Dear colleague,

Moisture returns to a sealed, freshly dried pod because water stored in the polymer diffuses to the polymer surface and enters the gas. One dimensionless number, $z=KA\sqrt{Dt}/V$, sets the rebound until the finite thickness of the polymer is felt. I derive that law, its two limits and its crossovers, and then apply it to a wafer support in a small enclosure.

\section*{Premises and dimensional analysis}

Let $C(t)$ be the water mass per gas volume and $c(x,t)$ the water mass per polymer volume, at depth $x$ below the exposed surface. The partition coefficient $K$ is the equilibrium ratio $c/C$. The polymer has exposed area $A$, constant diffusivity $D$ and depth $L$, with no flux through $x=L$. The gas volume $V$ is well mixed, the temperature is constant, the surface is in local equilibrium with the gas, and there is no leak, purge or other source or sink of water. Then
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial x^2},\qquad
c(0,t)=KC(t),\qquad
V\frac{dC}{dt}=AD\left.\frac{\partial c}{\partial x}\right|_{x=0},
\end{equation}
with $c=c_0$ in the polymer and $C=0$ in the gas at $t=0$.

Area and volume enter through $V/A$ alone. The seven quantities $C,c_0,K,V/A,D,L,t$ contain three dimensions, so dimensional analysis leaves four groups: $C/c_0$, $K$, $DtA^2/V^2$ and $LA/V$. The equations remove one more. With $u=c/c_0$, $f=KC/c_0$ and the length
\begin{equation}
\ell=\frac{V}{KA},
\end{equation}
the gas balance becomes $\ell\,df/dt=D\,\partial u/\partial x$ at $x=0$, where $u=f$. Hence
\begin{equation}
\frac{KC}{c_0}=F(z,\beta),\qquad z=\frac{\sqrt{Dt}}{\ell}=\frac{KA\sqrt{Dt}}{V},\qquad \beta=\frac{L}{\ell}=\frac{KAL}{V}.
\end{equation}
The length $\ell$ is the polymer depth whose equilibrium water capacity equals that of the gas, and $\beta$ is the ratio of the two capacities.

\section*{The thick-wall law}

Put $\xi=x/\ell$ and $\tau=Dt/\ell^2=z^2$, and let $L\to\infty$. A Laplace transform in $\tau$, with variable $p$, gives a bounded profile $\hat u=1/p+(\hat f-1/p)e^{-\xi\sqrt p}$. The gas balance is then $p\hat f=\sqrt p\,(1/p-\hat f)$, so
\begin{equation}
\hat f=\frac{1}{p(\sqrt p+1)},\qquad
\hat u=\frac1p-\frac{e^{-\xi\sqrt p}}{\sqrt p(\sqrt p+1)}.
\end{equation}
The inverse transform needed here is, for $k\ge0$ and $b>0$,
\begin{equation}
\frac{e^{-k\sqrt p}}{\sqrt p(\sqrt p+b)}\;\longrightarrow\;
e^{bk+b^2\tau}\,\mathrm{erfc}\!\left(b\sqrt\tau+\frac{k}{2\sqrt\tau}\right).
\end{equation}
With $b=1$ and $k=\xi$ it gives $u=1-e^{\xi+\tau}\mathrm{erfc}(\sqrt\tau+\xi/2\sqrt\tau)$. At the surface,
\begin{equation}
C(t)=\frac{c_0}{K}f(z),\qquad f(z)=1-e^{z^2}\mathrm{erfc}(z).
\end{equation}
Equivalently, $z=a\sqrt t$ with $a=KA\sqrt D/V$.

\section*{Small and large $z$}

Both limits follow from one integral, obtained by shifting the variable in the definition of erfc:
\begin{equation}
1-f(z)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-2zy-y^2}\,dy .
\end{equation}
The integral decreases with $z$, so $f$ rises steadily from 0 to 1. Expanding $e^{-2zy}$ for small $z$, and $e^{-y^2}$ for large $z$, yields
\begin{equation}
f=\frac{2z}{\sqrt\pi}-z^2+\frac{4z^3}{3\sqrt\pi}-\cdots,\qquad
f=1-\frac{1}{\sqrt\pi\,z}\left(1-\frac{1}{2z^2}+\cdots\right).
\end{equation}
In laboratory variables the two regimes, each with its leading correction, are
\begin{equation}
C\simeq\frac{2c_0A}{V}\sqrt{\frac{Dt}{\pi}}\left(1-\frac{\sqrt\pi}{2}\frac{KA\sqrt{Dt}}{V}\right)\quad(z\ll1),
\end{equation}
\begin{equation}
C\simeq\frac{c_0}{K}\left(1-\frac{V}{KA\sqrt{\pi Dt}}\right)\quad(z\gg1).
\end{equation}
At small $z$ the leading term contains no $K$: the gas is too dry to hold back the flux. At large $z$ the leading term contains neither $A$, $V$, $D$ nor $t$: the gas has reached equilibrium with the undepleted polymer.

The leading terms are equal at $z_\times=\sqrt\pi/2$. Solving this condition for one parameter, with the others held fixed, locates every crossover:
\begin{equation}
K_\times=\frac{\sqrt\pi\,V}{2A\sqrt{Dt}},\quad
A_\times=\frac{\sqrt\pi\,V}{2K\sqrt{Dt}},\quad
V_\times=\frac{2KA\sqrt{Dt}}{\sqrt\pi},
\end{equation}
\begin{equation}
D_\times=\frac{\pi V^2}{4K^2A^2t},\qquad
t_\times=\frac{\pi V^2}{4K^2A^2D}.
\end{equation}
Provided that $Dt\ll L^2$, small $K$, $A$, $D$ or $t$, and large $V$, belong to the first regime, and the opposite ends to the second. The initial loading $c_0$ has no crossover, because $C$ is proportional to it throughout.

Compared with its two leading terms, $2z/\sqrt\pi$ and 1, the full thick-wall law $f(z)$ lies below both and passes smoothly from one to the other. The figure shows all three as $KC/c_0$ against $z$ for $L\to\infty$, on logarithmic axes. At $z_\times$, where both leading terms equal 1, the full law gives only 0.539.

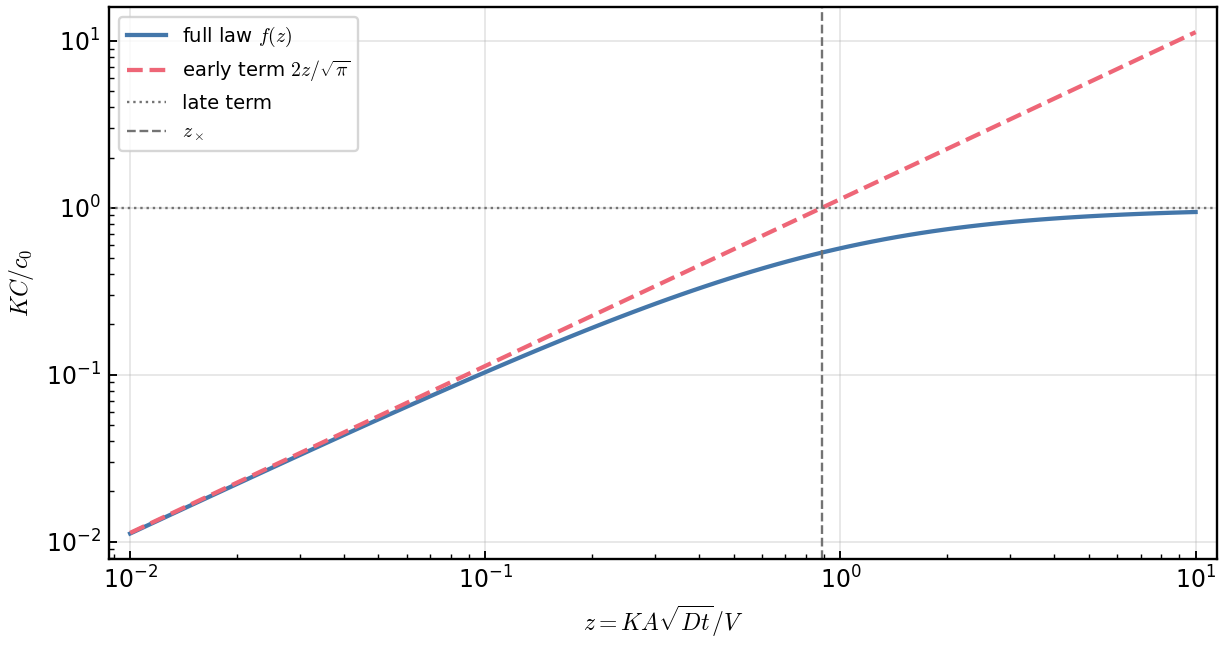

Between the limits, the local exponent
\begin{equation}
g(z)=\frac{d\ln f}{d\ln z}=\frac{z}{f}\left(\frac{2}{\sqrt\pi}-2z\,e^{z^2}\mathrm{erfc}(z)\right)
\end{equation}
gives the sensitivity to each parameter. $C$ scales locally as $A^{g}$, $V^{-g}$, $D^{g/2}$ and $t^{g/2}$. For $K$ it matters what is held fixed: the exponent is $g-1$ at fixed $c_0$, but $g$ if the polymer was first equilibrated with humid gas of fixed concentration $C_e$, since then $c_0=KC_e$. The expansions above give $g\simeq1-\sqrt\pi z/2$ at small $z$ and $g\simeq1/(\sqrt\pi z)$ at large $z$.

The early law also gives the time to reach a moisture limit $C_s$. Inverting the series to second order in $KC_s/c_0$ and squaring,
\begin{equation}
t_s\simeq\frac{\pi}{4D}\left(\frac{VC_s}{Ac_0}\right)^2\left(1+\frac{\pi}{2}\frac{KC_s}{c_0}\right).
\end{equation}
To leading order, doubling the gas volume or halving the initial loading makes this time four times longer.

\section*{Where the wall stops being thick}

For finite $L$ the no-flux condition replaces the surface response $\sqrt p$ by $\sqrt p\,h$, with $h=\tanh(\beta\sqrt p)$, so $\hat F=h/[p(\sqrt p+h)]$. At early times $h\simeq1-2e^{-2\beta\sqrt p}$. To first order in the exponential, the change in $\hat F$ is $-2e^{-2\beta\sqrt p}/[\sqrt p(\sqrt p+1)^2]$. Differentiating the inverse pair above with respect to $b$ gives the leading correction for large $L$:
\begin{equation}
F-f\simeq-2\left[\frac{2z}{\sqrt\pi}e^{-\beta^2/z^2}-2(\beta+z^2)e^{2\beta+z^2}\mathrm{erfc}\!\left(z+\frac{\beta}{z}\right)\right].
\end{equation}
The exponent is $\beta^2/z^2=L^2/(Dt)$, so $K$, $A$ and $V$ do not set the time at which the far side is felt.

At late times I use the modes $\cos[q(1-x/L)]$. The gas balance selects $\tan q=-q/\beta$. These modes are orthogonal under the product $\int_0^L\phi\psi\,dx+\ell\phi(0)\psi(0)$. Projecting the initial state, one in the polymer and zero in the gas, gives
\begin{equation}
F=\frac{\beta}{1+\beta}-\sum_{n\ge1}\frac{2\beta}{\beta^2+\beta+q_n^2}\,e^{-q_n^2Dt/L^2}.
\end{equation}
The final concentration is therefore
\begin{equation}
C_\infty=\frac{c_0}{K}\frac{\beta}{1+\beta}=\frac{c_0AL}{V+KAL}.
\end{equation}
For a thin wall, $\beta\ll1$, this is $(c_0AL/V)(1-\beta)$; for $\beta\gg1$ it is $(c_0/K)(1-1/\beta)$. The crossover lies at $L=\ell$. The slowest mode, which supplies the last correction to the plateau, has $q_1^2\simeq\pi^2/4+2\beta$ for $\beta\ll1$ and $q_1^2\simeq\pi^2(1-2/\beta)$ for $\beta\gg1$.

The thick-wall curve crosses the true final level at a time $t_w$ fixed by $f(z_w)=\beta/(1+\beta)$. The two limits of $f$ give $Dt_w/L^2\to\pi/4$ for $\beta\ll1$ and $Dt_w/L^2\to1/\pi$ for $\beta\gg1$. Beyond $t_w$ the thick-wall law predicts more moisture than the closed system can finally hold in its gas. Every term of the mode sum is positive and decays, so $F$ rises steadily to $\beta/(1+\beta)$. For $\beta\gg1$ the gas therefore comes close to $c_0/K$ once $Dt\gg\ell^2$, and stays there. Taking $D$ or $t$ to infinity at fixed $L$ leads to $C_\infty$ for any $\beta$.

\section*{Numbers for a wafer support}

I represent a polyetheretherketone wafer support by a model polymer plate, exposed on both faces, with its edges left out. By symmetry $L$ is half its thickness and $A$ counts both faces. The given geometry is $A=$ 500 cm$^2$, $L=$ 2 mm and $V=$ 5000 cm$^3$. The assumed material parameters are $K=$ 300, $D=$ 5 × 10⁻¹² m$^2$/s and $c_0=$ 2.4 kg/m$^3$. The results below belong to this model.

The equal-capacity depth is $\ell=$ 0.333 mm, the capacity ratio is $\beta=$ 6, and the thick-wall plateau is $c_0/K=$ 8 g/m$^3$. The asymptotes cross at $t_\times=$ 4.85 hours, and half the plateau is reached after 3.65 hours. In the table, the last column holds the two-term early form $2z/\sqrt\pi-z^2$ in the first two rows and the late form $1-1/(\sqrt\pi z)$ in the other two.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$t$ (hours) & $z$ & $f$ & $C$ (g/m$^3$) & two-term limit\\
\hline
0.100 & 0.127 & 0.129 & 1.03 & 0.127\\
1 & 0.402 & 0.331 & 2.65 & 0.292\\
10 & 1.27 & 0.637 & 5.10 & 0.557\\
48 & 2.79 & 0.809 & 6.47 & 0.798\\
\hline
\end{tabular}
\end{center}

For a storage time of 10 hours, varying one parameter at a time puts the crossovers at $K_\times=$ 209, $A_\times=$ 348 cm$^2$, $V_\times=$ 7180 cm$^3$ and $D_\times=$ 2.42 × 10⁻¹² m$^2$/s. The local exponent there is $g=$ 0.408, so a one per cent larger gas volume lowers $C$ by about 0.408 per cent.

For a given moisture limit $C_s=$ 1 g/m$^3$, the leading early law predicts 273 s. The first correction raises this to 326 s, and the full thick-wall law gives 336 s.

The finite plate ends at $C_\infty=$ 6.86 g/m$^3$, below the thick-wall plateau. The thick-wall curve crosses that level at $t_w=$ 90.4 hours, later than every entry in the table. At 48 hours the leading finite-depth correction to $f$ is −0.0012. The slowest mode decays with a time constant $L^2/(q_1^2D)=$ 30.1 hours.

For this plate, then, a slightly larger enclosure lowers $C$ in nearly the same proportion at times well before $t_\times$, and in a smaller proportion at 10 hours. A lower initial loading $c_0$ reduces $C$ in the same proportion at every time.